# Viscosity in the first Sonine approximation: how it responds in SF6

## 1. Result

For a dilute gas of molecules with mass $m$ at temperature $T$,

$$\mu=\frac{5kT}{8\,\Omega^{(2,2)}}=\frac{5}{16}\,\frac{\sqrt{\pi mkT}}{\pi\sigma^2\,\Omega^{*(2,2)}} .$$

Conventions:

- $Q^{(2)}=2\pi\int_0^\infty(1-\cos^2\chi)\,b\,db$, with impact parameter $b$ and deflection angle $\chi$.
- $\Omega^{(2,2)}=\sqrt{\dfrac{kT}{\pi m}}\displaystyle\int_0^\infty e^{-\gamma^2}\gamma^7Q^{(2)}d\gamma$, with $\gamma^2=mg^2/(4kT)$ and relative speed $g$. So $\gamma^2kT$ is the kinetic energy $E$ of relative motion.
- $\Omega^{*(2,2)}$ is $\Omega^{(2,2)}$ divided by its value for rigid spheres of diameter $\sigma$.

Premises: classical binary collisions; elastic scattering by a central force; no change of internal state; gradients weak enough for a linear response. SF6 is therefore modelled as a structureless sphere.

## 2. Where it comes from

**Linear equation.** Take the flow $u_x(y)$ with slope $u'$ and uniform $n$ and $T$. Let $\mathbf C$ be the velocity relative to the flow and $\mathbf W=\mathbf C\sqrt{m/2kT}$. Write $f=f_0(1+\phi)$ with $f_0$ the local Maxwellian, and $F=W_xW_y$, a component of the traceless tensor $\mathbf{WW}-\tfrac13W^2\mathbf 1$. To first order in $u'$,

$$2Ff_0u'=-J(\phi),$$

$$J(\phi)=\iint f_0f_{0,1}(\phi+\phi_1-\phi'-\phi_1')\,g\,b\,db\,d\varepsilon\,d\mathbf c_1 .$$

Here $\varepsilon$ is the azimuth of the collision plane, the index 1 marks the partner, and primes on $\phi$ mark velocities after the collision.

**Trial function.** The full solution is $F$ times a function of $W^2$. The first Sonine approximation keeps the constant term of that function: $\phi=-\beta u'F$. Multiply the equation by $F$ and integrate. Since $\langle W_x^2W_y^2\rangle=1/4$,

$$\frac n2=\beta n^2[F,F],\qquad [F,F]=\frac1{n^2}\int F\,J(F)\,d\mathbf c .$$

The shear stress is $P_{xy}=m\int C_xC_yf\,d\mathbf c=-\tfrac12nkT\beta u'$. With $P_{xy}=-\mu u'$,

$$\mu=\tfrac12nkT\beta=\frac{kT}{4[F,F]} .$$

**Bracket integral.** Exchange of partners, and of direct and inverse collisions, gives

$$[F,F]=\frac1{4n^2}\int f_0f_{0,1}(\Delta F)^2g\,b\,db\,d\varepsilon\,d\mathbf c\,d\mathbf c_1,$$

where $\Delta F=F+F_1-F'-F_1'$.

1. Put $\mathbf W=(\mathbf X-\boldsymbol\gamma)/\sqrt2$ and $\mathbf W_1=(\mathbf X+\boldsymbol\gamma)/\sqrt2$. Then $F+F_1=X_xX_y+\gamma_x\gamma_y$. The collision conserves $\mathbf X$, so $\Delta F=\gamma_x\gamma_y-\gamma'_x\gamma'_y$.
2. Let $\mathbf n,\mathbf n'$ be the directions of $\boldsymbol\gamma,\boldsymbol\gamma'$. Averaging over $\varepsilon$ at fixed $\chi$ turns $n'_xn'_y$ into $\tfrac12(3\cos^2\chi-1)\,n_xn_y$.
3. Over all directions $\langle n_x^2n_y^2\rangle=1/15$. Hence $\langle(\Delta F)^2\rangle=\tfrac15\gamma^4\sin^2\chi$.
4. Insert $g=2\gamma\sqrt{kT/m}$ and integrate over $\mathbf X$ and the directions of $\boldsymbol\gamma$:

$$[F,F]=\frac{1}{4\pi^{3/2}}\int_0^\infty4\pi\gamma^2e^{-\gamma^2}\,2\gamma\sqrt{\frac{kT}m}\;\frac{\gamma^4}{5}\,Q^{(2)}d\gamma=\frac25\,\Omega^{(2,2)} .$$

This gives the first form of the result.

**Rigid spheres.** From $b=\sigma\cos(\chi/2)$ follows $Q^{(2)}=\tfrac23\pi\sigma^2$. The remaining integral $\int_0^\infty\gamma^7e^{-\gamma^2}d\gamma$ equals 3, so $\Omega^{(2,2)}=2\pi\sigma^2\sqrt{kT/(\pi m)}$. This gives the second form.

**Two facts for later.** $\Omega^{(2,2)}$ contains no density, hence neither does $\mu$. The response time $\beta=2\mu/(nkT)=2\mu/p$ does contain it.

## 3. Reference state

SF6, mass 146.06 amu, at 300 K and 100 Pa. Assumed rigid-sphere diameter: $\sigma=$ 0.6 nm. The numbers below belong to this model.

- Viscosity: $\mu=$ 1.55 × 10⁻⁵ Pa s.
- Kinematic viscosity, with $\rho=mp/(kT)$: $\mu/\rho=$ 0.00265 m²/s.
- Dilution: $n\sigma^3=$ 5.2 × 10⁻⁶, far below one.
- Linearity: at an assumed shear rate of 1000 1/s, $\beta u'=$ 3.1 × 10⁻⁴, far below one.

## 4. Question

Starting from the reference state, make one change at a time. For each, predict the sign and the size of the change in $\mu$, first by reasoning and then by calculation.

- **(a)** Raise the pressure to 200 Pa at the same temperature.
- **(b)** Heat the gas to 450 K. Does it matter whether the chamber is sealed or held at constant pressure?
- **(c)** Heat as in (b), but let the molecules repel each other softly, with potential $V=Ar^{-s}$ and an assumed $s=$ 12. The strength $A$ is chosen so that $\mu$ at 300 K is unchanged.
- **(d)** Replace the molecular mass by that of CF4, 88.00 amu, and keep $\sigma$.
- **(e)** Enlarge the diameter to 0.66 nm. Which temperature would restore the original viscosity?

## 5. Answers

Use $\mu=\tfrac12nkT\beta$ for the reasoning: viscosity is half the product of the number density $n$ of carriers, $kT$ and the response time $\beta$.

### (a) Higher pressure

**Reasoning.** Twice as many molecules carry momentum. Each meets twice as many partners, so $\beta$ halves. The product $n\beta$ stays fixed: no change.

**Calculation.** $\beta$ falls from 310 ns to 155 ns, while $n$ doubles. The viscosity remains 1.55 × 10⁻⁵ Pa s. The mass density has doubled, so the kinematic viscosity halves to 0.00133 m²/s.

### (b) Higher temperature, rigid spheres

**Reasoning.** At given $n$, the factor $kT$ grows as $T$. Thermal speeds grow as $\sqrt T$, collisions become more frequent by the same factor, and $\beta$ falls as $1/\sqrt T$. Net effect: $\mu$ rises as $\sqrt T$. Density drops out, so a sealed and a pressure-controlled chamber give the same $\mu$.

**Calculation.**

$$\frac{\mu_1}{\mu_0}=\sqrt{\frac{T_1}{T_0}}$$

The factor is 1.22, a rise of 22.5 %, to 1.90 × 10⁻⁵ Pa s.

The chamber does matter for $\mu/\rho$. Sealed, $\rho$ is fixed and $\mu/\rho$ grows by the same factor. At constant pressure $\rho\propto1/T$, so $\mu/\rho\propto T^{3/2}$ and the factor is 1.84.

### (c) Higher temperature, soft repulsion

**Reasoning.** Faster pairs push further into the repulsive potential and present a smaller target. Collisions therefore become less effective than in (b), $\beta$ falls less, and $\mu$ rises more.

**Calculation.** The deflection angle is

$$\chi=\pi-2b\int_{r_0}^\infty\frac{dr}{r^2\sqrt{1-b^2/r^2-V(r)/E}},$$

with $r_0$ the distance of closest approach. Measure lengths in units of $L=(A/E)^{1/s}$. With $r=Lx$, $V/E=x^{-s}$, so $\chi$ depends on $b/L$ alone. Hence $Q^{(2)}\propto L^2\propto E^{-2/s}$.

Since $E=\gamma^2kT$, the temperature comes out of the integral as $T^{-2/s}$:

$$\Omega^{*(2,2)}=\left(\frac{T}{T_0}\right)^{-2/s},\qquad \frac{\mu_1}{\mu_0}=\left(\frac{T_1}{T_0}\right)^{1/2+2/s} .$$

The prefactor is fixed by the matching at $T_0$. The exponent is 0.667, the factor 1.31. The viscosity rises by 31.0 % to 2.03 × 10⁻⁵ Pa s. As $s\to\infty$ the exponent returns to $1/2$, the rigid-sphere value.

The viscosity ratio $\mu_1/\mu_0$ is plotted against the final temperature $T_1$, with $T_0=$ 300 K held fixed, for rigid spheres and for soft repulsion with $s=$ 12 and, for comparison, $s=6$. All three curves start from 1 at $T_1=T_0$, and the softer the repulsion, the steeper the rise.

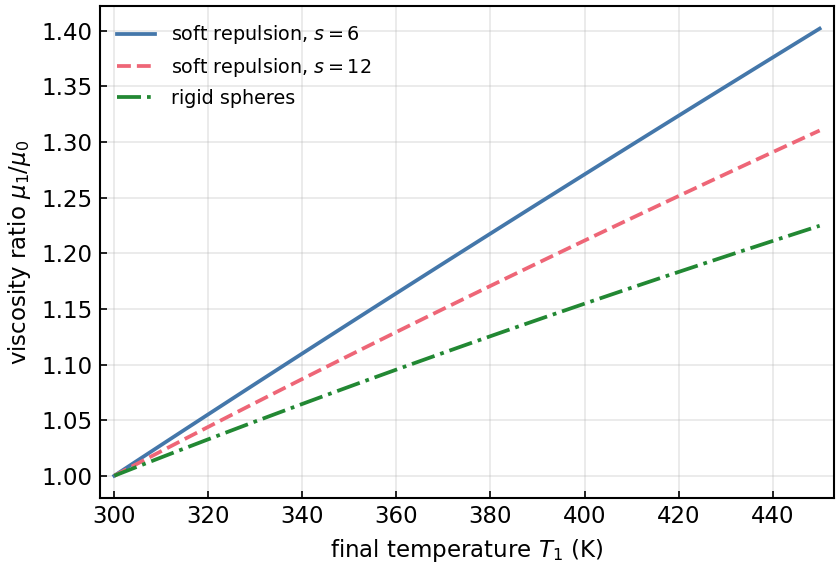

### (d) Lighter molecules

**Reasoning.** At equal temperature, lighter molecules move faster and collide more often. $\beta$ shrinks as $\sqrt m$, while $nkT$ is unchanged. So $\mu$ falls, but less than in proportion to the mass.

**Calculation.**

$$\frac{\mu_1}{\mu_0}=\sqrt{\frac{m_1}{m_0}}$$

The mass falls by 39.8 %, the viscosity by 22.4 %, to 1.20 × 10⁻⁵ Pa s. This isolates the effect of mass; it is no prediction for CF4, since $\sigma$ was held fixed.

### (e) Larger molecules

**Reasoning.** A larger target means more frequent collisions and a shorter $\beta$, so $\mu$ falls. Target area goes as $\sigma^2$. Restoring $\mu$ requires heating. As $\mu\propto\sqrt T/\sigma^2$, the temperature must rise as the fourth power of the diameter.

**Calculation.**

$$\frac{\mu_1}{\mu_0}=\left(\frac{\sigma_0}{\sigma_1}\right)^2,\qquad T_{\rm restore}=T_0\left(\frac{\sigma_1}{\sigma_0}\right)^4$$

A diameter larger by 10.0 % lowers the viscosity by 17.4 %, to 1.28 × 10⁻⁵ Pa s. The original value returns at 439 K.

## 6. Summary

| Change | Sign | Factor in $\mu$ | $\mu$ (Pa s) |
|---|---|---|---|
| (a) pressure doubled | none | 1.00 | 1.55 × 10⁻⁵ |
| (b) heated, rigid | rise | 1.22 | 1.90 × 10⁻⁵ |
| (c) heated, soft | larger rise | 1.31 | 2.03 × 10⁻⁵ |
| (d) lower mass | fall | 0.776 | 1.20 × 10⁻⁵ |
| (e) larger diameter | fall | 0.826 | 1.28 × 10⁻⁵ |

For small changes of the rigid-sphere gas, the responses combine to

$$\frac{d\mu}{\mu}=\frac12\frac{dT}{T}+\frac12\frac{dm}{m}-2\,\frac{d\sigma}{\sigma},$$

with no term in the pressure. At the assumed shear rate, the largest $\beta u'$ among the cases is 4.1 × 10⁻⁴, so the linear response used throughout is consistent.